# Stability of a segregated interface layer

Dopants that bind more strongly at an interface than in the bulk collect there until as many leave as arrive. The resulting coverage is stable if any excess reduces the net inflow. Two effects can do this: a fuller layer loses more dopants, and it has fewer host sites left for new ones to enter.

The example is a lattice model of hafnium oxide at 1273 K with a neutral, non-interacting dopant. The bulk beside the interface is held at a dopant fraction of 0.01. $E$ is the energy released when a dopant moves to the interface, here a model parameter, and $\nu$ is the basic hop rate.

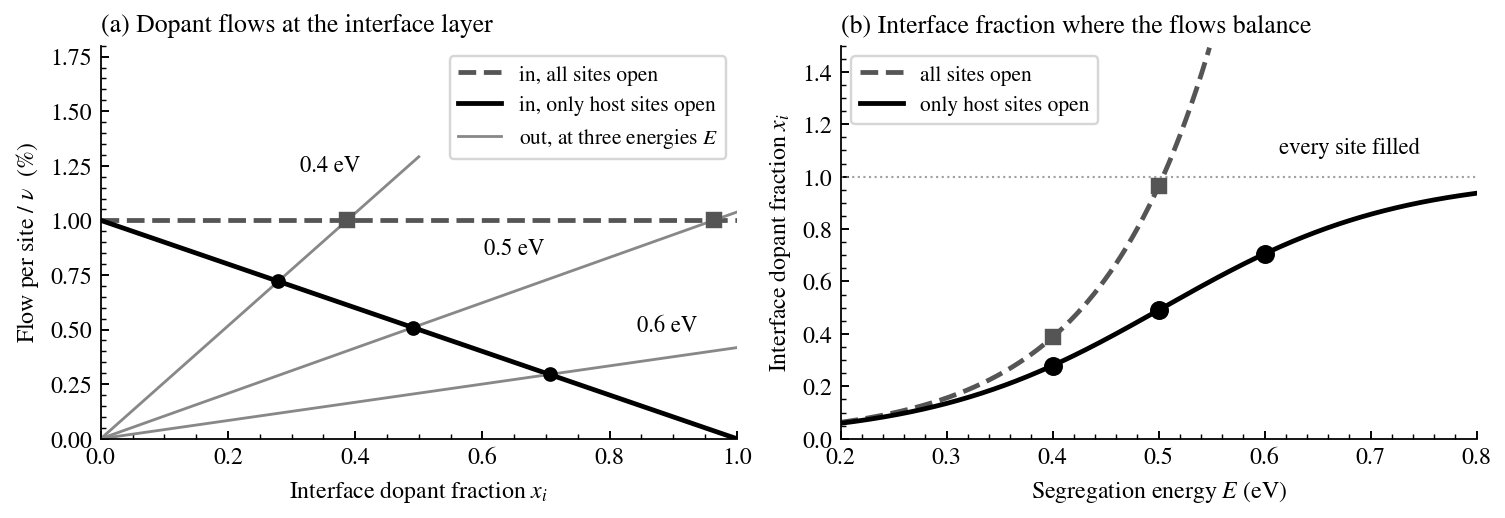

In panel (a), each black dot marks a balance. To its left the black inflow line lies above the grey outflow line, and the layer fills; to its right the order is reversed, and the layer empties.

The slopes show which effect does the restoring. Across the full width of the panel, the black line falls by 1.00%, while the 0.6 eV outflow line rises by about 0.42%. The blocking of entry therefore supplies $1.00/(1.00+0.42)\approx0.70$ of the restoring response. This is also the horizontal position of the dot on that line. The agreement is exact in the model: if the inflow is $s_\text{in}(1-x_i)$ and the outflow $s_\text{out}x_i$, balance requires

$$x_i=\frac{s_\text{in}}{s_\text{in}+s_\text{out}}.$$

The solid curve in panel (b) thus has a second meaning: it gives the share of the stability that comes from blocking. Where it passes one half, control shifts from escape to blocked entry.

At strong binding, blocking is also what allows a balance to exist. The dashed inflow in panel (a) ignores it, and the 0.6 eV line ends at a full layer without having reached the dashed line. The solid inflow vanishes at $x_i=1$, where outflow continues, so for any finite $E$ the two must cross before the layer is full.